# Spin–photon coupling from a transverse field gradient

An electric field can flip the spin of an electron in a double quantum dot if the magnetic field points in different directions in the two dots. We derive the resulting coupling between the spin and a resonator photon. At each **Predict** prompt, work out your answer before reading on.

## 1. Premises and conventions

1. One electron occupies two dots on the $z$ axis, R at $z=+d/2$ and L at $z=-d/2$. Each dot contributes one orbital in one valley, and the two orbitals have equal energy (zero detuning). Pauli matrices $\tau$ act on this pair, with $\tau_z=|R\rangle\langle R|-|L\rangle\langle L|$.
2. Tunnelling is independent of spin. The orbital phases are chosen so that it reads $t\tau_x$ with $t>0$.
3. Pauli matrices $\sigma$ act on the spin. The Zeeman energy is $\tfrac12 g\mu_B\,\mathbf B\cdot\boldsymbol\sigma$, with an isotropic $g>0$ and the field taken at the dot centre. The model has no other spin-dependent term.
4. An applied field and a micromagnet together give $\mathbf B=(Gz,\,0,\,B_0+Gx)$, with $B_0>0$ and $G>0$. Both dots therefore have the longitudinal field $B_0$, while their transverse fields are $\pm Gd/2$.
5. One undamped resonator mode of angular frequency $\omega$ carries the voltage $V_0(a+a^\dagger)$, where $a$ annihilates a photon. It shifts the levels of R and L by $\pm\tfrac12 e\beta V_0(a+a^\dagger)$, where $e$ is the elementary charge and $\beta$ the lever arm. It has no direct coupling to the spin.

**Predict.** Which product of Pauli matrices describes a transverse field that is opposite in the two dots?

The field along $x$ acts through $\sigma_x$, and its sign follows the dot label $\tau_z$. The electron Hamiltonian is thus

$$H=\tfrac12\left(2t\,\tau_x+E_z\sigma_z+b\,\sigma_x\tau_z\right),\qquad E_z=g\mu_BB_0,\qquad b=\tfrac12 g\mu_BGd. \tag{1}$$

The transverse Zeeman energies in the dots are $+b$ and $-b$, so $b$ is half their difference. Adding the resonator gives

$$H_{\rm tot}=H+\hbar\omega\,a^\dagger a+g_c\,\tau_z(a+a^\dagger),\qquad g_c=\tfrac12 e\beta V_0. \tag{2}$$

The charge coupling $g_c$ and the spin coupling $g_s$ derived below are energies; division by $h$ turns them into frequencies.

## 2. A symmetry splits the problem

At $b=0$ the orbital eigenstates are $|\pm\rangle=(|R\rangle\pm|L\rangle)/\sqrt2$, with energies $\pm t$. The operator $\tau_z$ exchanges them: $\tau_z|\pm\rangle=|\mp\rangle$. It leaves the spin unchanged, so at $b=0$ the resonator cannot connect $|-,\downarrow\rangle$ to $|-,\uparrow\rangle$.

**Predict.** The gradient term flips both the orbital state and the spin. What does it conserve?

It conserves the parity $P=\tau_x\sigma_z$. This operator commutes with the first two terms of (1). Moving it through $\sigma_x\tau_z$ gives one minus sign from the orbital matrices and one from the spin matrices, so it commutes with the third term too.

The four states therefore form two blocks. The block $P=+1$ has the ordered basis $|-,\downarrow\rangle,\ |+,\uparrow\rangle$, and the block $P=-1$ has $|-,\uparrow\rangle,\ |+,\downarrow\rangle$. Reading off the matrix elements of (1), we find

$$H_\pm=\frac12\begin{pmatrix}-\Delta_\pm&b\\ b&\Delta_\pm\end{pmatrix},\qquad \Delta_\pm=2t\pm E_z, \tag{3}$$

where the subscript is the value of $P$. We take $\Delta_-\neq0$.

## 3. Diagonalising the blocks

**Predict.** Which block is mixed more strongly by the gradient?

Both have the same off-diagonal element, and $|\Delta_-|<\Delta_+$, so the block $P=-1$ is mixed more strongly. To quantify this, define the angles

$$\tan\varphi_\pm=\frac{b}{\Delta_\pm},\qquad -\frac\pi2<\varphi_\pm<\frac\pi2 .$$

Drop the subscript for a moment, put $b=\Delta\tan\varphi$, and apply the angle-difference formulas:

$$\frac{\Delta}{2\cos\varphi}\begin{pmatrix}-\cos\varphi&\sin\varphi\\ \sin\varphi&\cos\varphi\end{pmatrix}\begin{pmatrix}\cos\frac\varphi2\\ -\sin\frac\varphi2\end{pmatrix}=-\frac{\Delta}{2\cos\varphi}\begin{pmatrix}\cos\frac\varphi2\\ -\sin\frac\varphi2\end{pmatrix}.$$

Each block thus has an eigenvalue $-W_\pm/2$, where

$$W_\pm=\frac{\Delta_\pm}{\cos\varphi_\pm}=\Delta_\pm\sqrt{1+b^2/\Delta_\pm^2}.$$

Because the block is traceless, its partner eigenstate has energy $+W_\pm/2$. The eigenstates with energies $-W_+/2$ and $-W_-/2$ are, respectively,

$$\begin{aligned}|\Downarrow\rangle&=\cos\tfrac{\varphi_+}{2}\,|-,\downarrow\rangle-\sin\tfrac{\varphi_+}{2}\,|+,\uparrow\rangle,\\ |\Uparrow\rangle&=\cos\tfrac{\varphi_-}{2}\,|-,\uparrow\rangle-\sin\tfrac{\varphi_-}{2}\,|+,\downarrow\rangle.\end{aligned} \tag{4}$$

As $b\to0$ they become the two spin states of the lower orbital, for either sign of $\Delta_-$. We take them as the spin qubit, whose splitting is

$$E_s=\tfrac12(W_+-W_-). \tag{5}$$

## 4. The matrix element seen by the resonator

**Predict.** Which elements of $\tau_z$ survive between the states (4), and how many terms contribute?

Since $\tau_z$ anticommutes with $P$, it reverses the parity, and its diagonal elements vanish. For the off-diagonal element, first apply it to the lower qubit state:

$$\tau_z|\Downarrow\rangle=\cos\tfrac{\varphi_+}{2}\,|+,\downarrow\rangle-\sin\tfrac{\varphi_+}{2}\,|-,\uparrow\rangle .$$

Both components occur in $|\Uparrow\rangle$, so two terms contribute:

$$\langle\Uparrow|\tau_z|\Downarrow\rangle=-\sin\tfrac{\varphi_-}{2}\cos\tfrac{\varphi_+}{2}-\cos\tfrac{\varphi_-}{2}\sin\tfrac{\varphi_+}{2}=-\sin\frac{\varphi_++\varphi_-}{2}. \tag{6}$$

The first term comes from the upper orbital mixed into $|\Uparrow\rangle$, and the second from the upper orbital mixed into $|\Downarrow\rangle$.

## 5. Reduction to a spin and a photon

The operator $\tau_z$ also connects each qubit state to the partner state in the other block. Both of these transitions cost the energy $(W_++W_-)/2$.

**Predict.** With the resonator tuned to $\hbar\omega=E_s$, how far from resonance are these transitions?

By (5), making one of them while absorbing a photon changes the energy by $W_-$. Making it while emitting a photon changes the energy by $W_+$, which exceeds $|W_-|$. We consider the vacuum and one-photon states and require $g_c\ll|W_-|$. To first order in $g_c$, perturbation theory then amounts to projecting (2) onto the qubit states.

Let $s_z=|\Uparrow\rangle\langle\Uparrow|-|\Downarrow\rangle\langle\Downarrow|$ and $s_x=|\Uparrow\rangle\langle\Downarrow|+|\Downarrow\rangle\langle\Uparrow|$. Up to a constant, the projection is

$$H_{\rm eff}=\tfrac12E_s s_z+\hbar\omega\,a^\dagger a-g_s\,s_x(a+a^\dagger),\qquad g_s=g_c\sin\frac{\varphi_++\varphi_-}{2}. \tag{7}$$

The minus sign in front of $g_s$ follows from the phases chosen in (4).

## 6. The weak-gradient result

Now require $b\ll|2t-E_z|$. Both ratios $x_\pm=b/\Delta_\pm$ are then small.

**Predict.** At first order in $b$, do the two terms in (6) add or cancel?

To this order $\varphi_\pm=x_\pm$. The terms add for $E_z<2t$ and have opposite signs for $E_z>2t$. Replacing the sine by its argument gives

$$g_s\simeq\frac{g_cb}{2}\left(\frac1{2t-E_z}+\frac1{2t+E_z}\right).$$

The two fractions have the common denominator $4t^2-E_z^2$, and their numerators sum to $4t$. Hence

$$\boxed{g_s\simeq g_c\,\frac{2t\,b}{4t^2-E_z^2}} \tag{8}$$

This holds under premises 1–5, near $\hbar\omega=E_s$ and with at most one photon, for $b\ll|2t-E_z|$ and $g_c\ll|2t-E_z|$.

For the next order, use $\arctan x= x-x^3/3+\dots$ and $\sin u= u-u^3/6+\dots$ in (7):

$$\frac{g_s}{g_c}\simeq\frac{x_++x_-}{2}-\frac{x_+^3+x_-^3}{6}-\frac{(x_++x_-)^3}{48}=\frac{x_++x_-}{2}\,(1-\eta),$$

$$\eta=\frac{3x_+^2-2x_+x_-+3x_-^2}{8}. \tag{9}$$

Thus $\eta$ is the leading fractional correction to (8).

**Predict.** Does the coupling diverge as $E_z$ approaches $2t$?

It does not, because (7) gives $|g_s|\le g_c$. The pole in (8) lies where $x_-$ is no longer small, outside the premise of the expansion.

## 7. Exchanging one photon

**Predict.** Is the resonator frequency unchanged by the electron when $b=0$?

It is shifted at second order in $g_c$. The state $|-,n\rangle$ with $n$ photons couples to $|+,n-1\rangle$ with strength $g_c\sqrt n$ and to $|+,n+1\rangle$ with strength $g_c\sqrt{n+1}$. For either spin, its energy changes by

$$-g_c^2\left(\frac{n}{2t-\hbar\omega}+\frac{n+1}{2t+\hbar\omega}\right).$$

The coefficient of $n$ shows that the photon energy becomes $\hbar\omega-\chi$, with

$$\chi=\frac{4t\,g_c^2}{4t^2-\hbar^2\omega^2}. \tag{10}$$

To this order, and at leading order in $b$ for the shift, resonance requires $\hbar\omega=E_s+\chi$, with $\chi$ evaluated at $\hbar\omega=E_s$.

At resonance $|\Uparrow,0\rangle$ and $|\Downarrow,1\rangle$ are degenerate and coupled by $-g_s$. The other terms of (7) raise or lower the qubit and the photon number together, changing the energy by about $2E_s$. For $|g_s|\ll E_s$ we drop them (the rotating-wave approximation). The degenerate pair then splits by $2|g_s|$, and an initial state $|\Uparrow,0\rangle$ becomes $|\Downarrow,1\rangle$ after a time $T$ with probability $\sin^2(g_sT/\hbar)$. The first complete transfer takes

$$T_{\rm swap}=\frac{\pi\hbar}{2|g_s|}. \tag{11}$$

## 8. Numerical illustration

Take a model of a Si/SiGe double dot with a cobalt micromagnet and a tunnel splitting $2t$ of 30 μeV. The following parameters are assumed, so the results belong to the model:

- a $g$ factor of 2 and a dot separation $d$ of 100 nm;
- a total longitudinal field $B_0$ of 0.2 T and a gradient $G$ from the magnet of 0.2 mT/nm;
- a lever arm $\beta$ of 0.1 and a zero-point voltage $V_0$ of 4 μV.

These give the following energies.

| Quantity | Equation | Value in μeV |
|---|---|---|
| $E_z$ | (1) | 23.15 |
| $b$ | (1) | 1.16 |
| $g_c$ | (2) | 0.200 |
| $\Delta_-$ | (3) | 6.85 |
| $\Delta_+$ | (3) | 53.15 |
| $E_s$ | (5) | 23.11 |

The expansion parameters are $b/\Delta_-$ = 0.169 and $g_c/W_-$ = 0.029. The charge coupling $g_c/h$ is 48.4 MHz.

**Predict.** Estimate $g_s/g_c$ from the table. Will (8) lie above or below (7)?

Equation (8) gives $g_s/g_c$ = 0.0954, so $g_s/h$ is 4.62 MHz. Equation (7) gives the lower value 4.57 MHz. The reduction is 0.98 %, against 1.00 % from the leading correction (9).

The weak-gradient result (8) follows (7) closely for $\Delta_-\gg b$, but it grows without bound as $E_z$ approaches $2t$ from below, whereas (7) levels off near $g_s/g_c$ = 0.71. The figure plots both against $\Delta_-/b$, which is varied through $B_0$ with $2t$ fixed at 30 μeV and $b$ at 1.16 μeV. Our example lies at $\Delta_-/b$ = 5.9, where the two curves still nearly coincide.

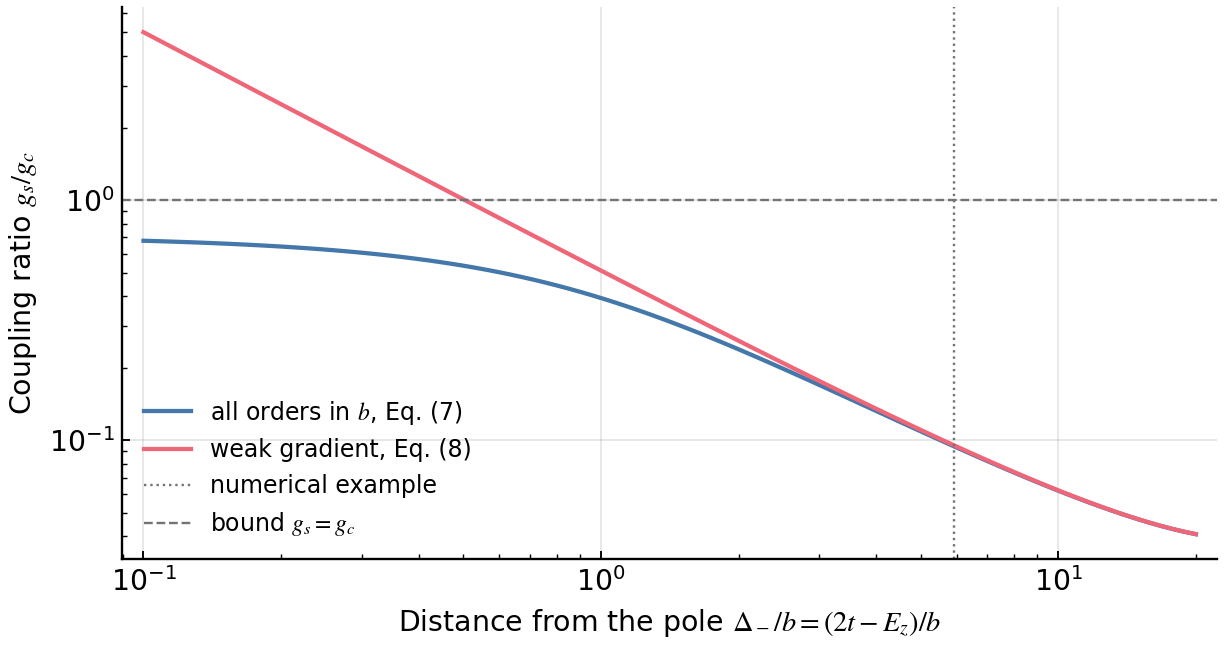

By (10), the resonator shift $\chi/h$ is 1.59 MHz, and resonance requires a bare frequency $\omega/2\pi$ of 5.590 GHz. At that frequency, numerical diagonalisation of (2) with all four electron states and zero to three photons gives a level splitting of 9.14 MHz, compared with $2g_s/h$ = 9.14 MHz from (7). With the coupling from (7), the ratio $g_s/E_s$ is 8.2 × 10⁻⁴, and (11) shows that the spin excitation becomes a photon in 54.7 ns.